Dear colleague,

A ferron is one quantum of a polarisation wave in a ferroelectric. Here is a derivation of the electric dipole it carries, for waves bound to the faces of a slab, followed by what that dipole does to the thermal polarisation and to transport.

1. Geometry and energy

The slab occupies −L/2 ≤ z ≤ L/2. It fills the gap 0 < x < w between two perfectly conducting plates that extend beyond it in z, and it is periodic along y with length Y. The plates are held at a fixed voltage, so that the applied field is E along +x. The polarisation P(y,z,t) points along x, and I consider waves that do not vary along x.

Electrostatics is then simple. The divergence of the polarisation vanishes inside the slab, and P is parallel to the faces z = ±L/2, so no bound charge appears in either place. The bound charge where the slab meets the plates is compensated by the metal. The field in the gap is therefore E whatever the wave does. Magnetic induction is left out as a premise.

The energy is of Landau form, with an extra inertia on each face:

H = w ∫dy { ∫dz [ (m/2)Ṗ² + (g/2)(∇P)² + (a/2)P² + (b/4)P⁴ − EP ] + (mℓ/2) Σ Ṗ² }   (1)

The sum runs over the two faces. The length ℓ states how thick a layer of slab would have the same inertia as the excess on one face. The constants m, g, b and ℓ are positive, a is negative, and none of them depends on E or on the temperature T.

Requiring the action to be stationary gives the equation of motion inside and a condition on each face, where ∂n is the derivative along the outward normal:

m P̈ = g∇²P − aP − bP³ + E   (2)
mℓ P̈ = −g ∂nP   (3)

2. The static state and its response

A uniform, constant P0 satisfies (3) and turns (2) into

aP0 + bP0³ = E.   (4)

I take the solution with P0 > 0 and positive stiffness

A = a + 3bP0².   (5)

Differentiating (4) with respect to E gives A dP0/dE = 1. The static susceptibility is thus dP0/dE = 1/A, in units where P = χE without a factor ε0. By (5), the stiffness itself depends on the field:

dA/dE = 6bP0 dP0/dE = 6bP0/A.   (6)

3. The surface modes

Write P = P0 + u(z) cos(qy − ωt) and keep terms linear in u. Equations (2) and (3) become

−g u″ + (A + gq²)u = mω²u   (7)
g ∂nu = mℓω²u on each face.   (8)

A surface mode is built from exponentials that decay away from the faces. The even one is u = cosh κz, the odd one u = sinh κz, with κ > 0. Equation (7) gives

mω² = A + gq² − gκ².   (9)

Let K² = q² + A/g. Inserting (9) into (8) gives

even: ℓ(K² − κ²) = κ tanh(κL/2)   (10)
odd: ℓ(K² − κ²) = κ coth(κL/2)   (11)

In both equations the left side falls with κ and reaches zero at κ = K, while the right side rises. In (10) the right side starts from zero, so there is one even surface mode for every q. In (11) it starts from 2/L, so an odd surface mode exists if ℓLK² > 2, and then there is one.

4. How the frequency follows the stiffness

Multiply (7) by u, integrate over z, integrate the first term by parts and use (8). The result is

ω² = ∫[g u′² + (A + gq²)u²]dz / { m[∫u²dz + ℓΣu²] }.   (12)

This quotient does not change to first order when u is altered. For a small change v, the change of the numerator minus ω² times the change of the denominator is

2∫v[−g u″ + (A + gq²)u − mω²u]dz + 2Σv[g∂nu − mℓω²u],

and both brackets vanish by (7) and (8). When A changes, the accompanying change of the mode shape therefore drops out, and only the explicit A in (12) counts:

dω²/dA = 1/[m(1 + R)], with R = ℓΣu²/∫u²dz.   (13)

R compares the inertia on the faces with the inertia inside. Carrying out the integrals for the two surface modes gives

R = 2κℓ (cosh κL + s)/(sinh κL + sκL), s = +1 even, s = −1 odd.   (14)

5. The dipole of one ferron

The total dipole of the slab is D = w∫P dy dz, and E enters (1) only through −ED. For a stationary quantum state of energy W, the Hellmann–Feynman theorem therefore gives ⟨D⟩ = −dW/dE.

I expand the energy levels in quantum fluctuations about P0 and keep terms up to first order in ħ:

W = W0(E) + Σ ħω(N + ½),   (15)

where W0 is the energy of the static state and N is the number of quanta in each mode. Adding one quantum to a mode changes W by ħω, so it changes the dipole by

p = −d(ħω)/dE = −(ħ/2ω)(dω²/dA)(dA/dE).   (16)

With (6) and (13) this becomes

p = −3ħbP0 / [mωA(1 + R)].   (17)

Every factor apart from the leading sign is positive, so the ferron dipole points against P0.

Two special cases are useful. Without the surface inertia, ℓ = 0, the mode that is uniform across the slab has R = 0 and mω² = A + gq². Equation (17) then reduces to the plain Landau result

p_b = −3ħbP0 / [mω_b(a + 3bP0²)], mω_b² = a + 3bP0² + gq².   (18)

At E = 0, equation (4) gives a = −bP0², hence A = 2bP0², and (17) becomes

p = −3ħ / [2P0 mω(1 + R)].   (19)

For a slab with κL → ∞, tanh and coth tend to 1 and R tends to 2κℓ. Equations (10) and (11) then both give K² = κ² + κ/ℓ, so (9) gives mω² = gκ/ℓ, whereas mω_b² = gK². Hence ω = ω_b/√(1 + κℓ) and

p/p_b = √(1 + κℓ)/(1 + 2κℓ),   (20)

which is less than 1. In this limit a surface ferron carries a smaller dipole than the plain Landau ferron of the same q. Its lower frequency raises p, but the share of its motion taken up by the face inertia lowers p by more.

6. Where the dipole comes from

A linear wave averages to zero, so it is fair to ask what is being measured. Take the expectation value of (2) in a stationary state, with P = P0 + u, where u now denotes the whole fluctuation. The mean acceleration vanishes. With η(z) = ⟨u⟩ and terms up to first order in ħ,

gη″ − Aη = 3bP0⟨u²⟩.   (21)

The mean of (3) gives η′ = 0 on the faces. Integrating (21) over the slab volume V removes the gradient term:

∫η dV = −(3bP0/A) ∫⟨u²⟩dV.   (22)

One added quantum raises the energy of a harmonic mode by ħω, half of it kinetic. Since the mean square velocity is ω² times the mean square displacement, the added fluctuation obeys

mω²(1 + R) Δ∫⟨u²⟩dV = ħω.   (23)

Inserting (23) into (22) returns (17). The dipole is thus a static shift of the mean polarisation: the restoring force is softer toward smaller P, and the fluctuating polarisation moves that way.

7. The pyroelectric drop

For independent harmonic modes the free energy associated with the quanta is

G = Σ [ ħω/2 + kT ln(1 − exp(−ħω/kT)) ],   (24)

where k is Boltzmann's constant. Differentiating at fixed T gives their contribution to the total dipole:

−∂G/∂E = Σ p(n + ½), n = 1/[exp(ħω/kT) − 1].   (25)

The term with ½ does not depend on T. The thermal part and its slope are

D_th = Σ p n, dD_th/dT = Σ p (ħω/kT²) n(n + 1).   (26)

Since each p is negative, heating lowers the polarisation. For the surface modes the sum runs over both parities and over q, with Σ → Y∫dq/2π. I restrict q to |q| < q_c, the range in which the continuum energy (1) is adopted.

8. Heat and polarisation currents along y

Let ε = ħω, and let v = dω/dq be the group velocity. I treat the ferrons with the Boltzmann equation, which presumes that T and the field vary slowly on the scale of a wave packet.

A static field that varies along y drives no current by itself. The force on a ferron is −∂ε/∂y, so the drift terms acting on a Bose function n(ε) at uniform T are

v ∂n/∂y − (1/ħ)(∂ε/∂y) ∂n/∂q = (dn/dε)[v ∂ε/∂y − v ∂ε/∂y] = 0,   (27)

because ∂ε/∂q = ħv. This is equilibrium in a non-uniform field.

At uniform temperature, a current therefore needs populations that are out of balance with the local field. My premise is that collisions reverse q in a time τ(q) that is short compared with the time in which the ferron dipole density relaxes. I further assume that the part of the populations even in q has the maximum entropy at given energy and dipole densities. It is then described by T and by a second parameter h, conjugate to the dipole density:

n_loc = 1/{exp[(ε − ph)/kT] − 1}.   (28)

Full equilibrium has h = 0. You can create h by changing the field by a small δE(y), slowly compared with 1/ω but before the populations relax. Each ε changes by −p δE while n stays as it was, and comparison with (28) gives h = −δE.

In the steady state the drift of n_loc is balanced by the relaxation −(n − n_loc)/τ. The part of the drift due to the field cancels as in (27). To first order in the gradients, around h = 0,

n − n_loc = −τv (−∂n/∂ε)[p dh/dy + (ε/T) dT/dy].   (29)

Both ε and p are even in q, and I take τ to be even as well. The correction (29) is then odd in q and leaves the local energy and dipole densities unchanged, as the definition of T and h requires.

The dipole current J_P and the heat current J_Q through the slab's cross-section are the sums of pv and εv, weighted with (29):

J_P = −L11 dh/dy − L12 (1/T)dT/dy
J_Q = −L21 dh/dy − L22 (1/T)dT/dy   (30)

with, summed over the two parities,

L11 = Σ∫(dq/2π) τv² p² (−∂n/∂ε)
L12 = L21 = Σ∫(dq/2π) τv² pε (−∂n/∂ε)
L22 = Σ∫(dq/2π) τv² ε² (−∂n/∂ε)   (31)

The equality L12 = L21 is the Onsager relation. It holds here because the same product pε appears whichever current is computed.

Two ratios follow. At uniform temperature, the heat carried per unit of dipole current is Π = J_Q/J_P = L21/L11. With J_P = 0, a temperature gradient sets up dh/dy = −S dT/dy with S = L12/(T L11). Hence

Π = TS,   (32)

the Kelvin relation. Since p < 0 makes L12 negative, a temperature gradient at uniform h drives J_P and J_Q in opposite directions: the heat flow carries dipoles that point against P0.

9. Numbers for a slab of ferroelectric memory oxide

The system is a model slab of a ferroelectric memory oxide with in-plane polarisation, at E = 0. Its thickness is L = 10 nm, the temperature is 300 K, and the wave number is q = 0.5 nm⁻¹.

The material parameters are all assumed:
- polarisation P0 = 0.5 C/m²
- static susceptibility 1/A = 40 ε0
- quantum energy ħω0 = ħ√(A/m) = 25 meV
- correlation length ξ = √(g/A) = 1 nm
- inertia length ℓ = 0.5 nm

They fix the Landau constants: A = 2.82 × 10⁹ V m/C, b = A/(2P0²) = 5.65 × 10⁹ V m⁵/C³, g = Aξ² and m = A/ω0².

Here ℓLK² = 6.25, which exceeds 2, so both surface modes exist. Equations (10) and (11), then (9), (14) and (17), give:

Even mode: κ = 0.504 nm⁻¹, ħω = 24.9 meV, R = 0.480, p = −2.88 × 10⁻³⁰ C m, or −0.864 debye.

Odd mode: κ = 0.495 nm⁻¹, ħω = 25.1 meV, R = 0.525, p = −2.78 × 10⁻³⁰ C m, or −0.835 debye.

The plain Landau ferron (18) with the same q has p_b = −1.14 debye, so both surface ferrons of this model carry the smaller dipole.

Slab thickness L is varied in the plot of the ferron dipole p, with q = 0.5 nm⁻¹, E = 0 and the material parameters above held fixed; it starts just above L = 2/(ℓK²) = 3.20 nm, where the odd mode appears. The odd ferron has a much weaker dipole than the even one in the thinnest slabs, and the two curves merge as the slab thickens. Both stay closer to zero than the plain Landau value throughout the range shown.

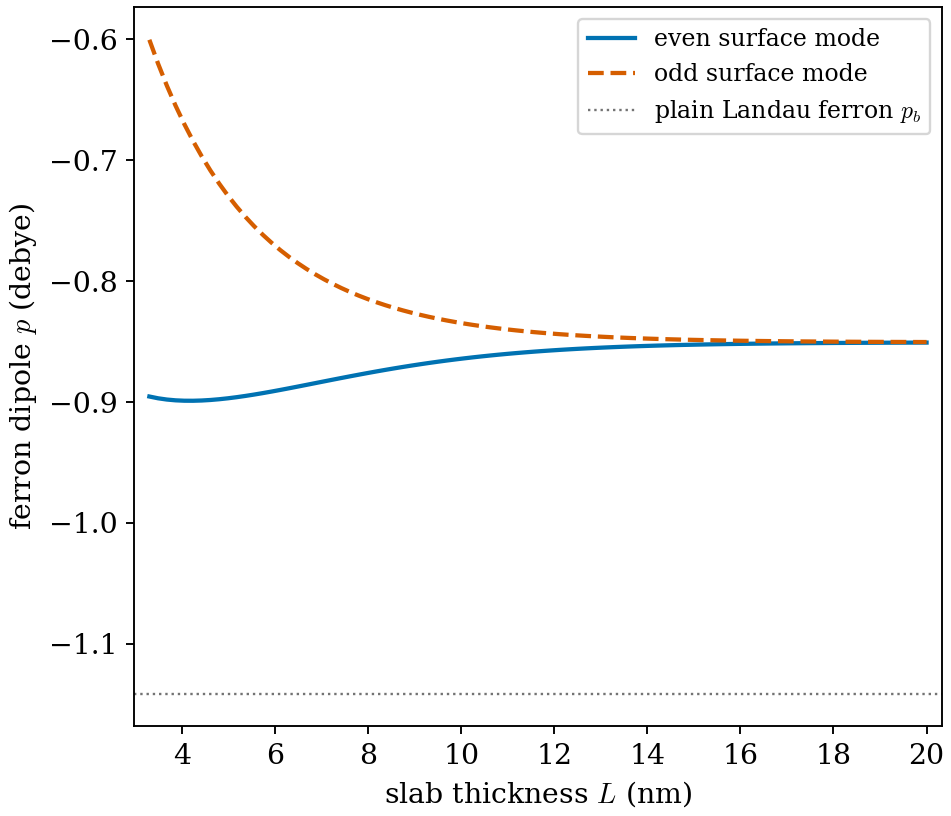

The thermal occupations are 0.616 for the even mode and 0.611 for the odd one. Together these two modes, at this single q, contribute −1.04 debye to the thermal dipole D_th of the slab, directed against P0.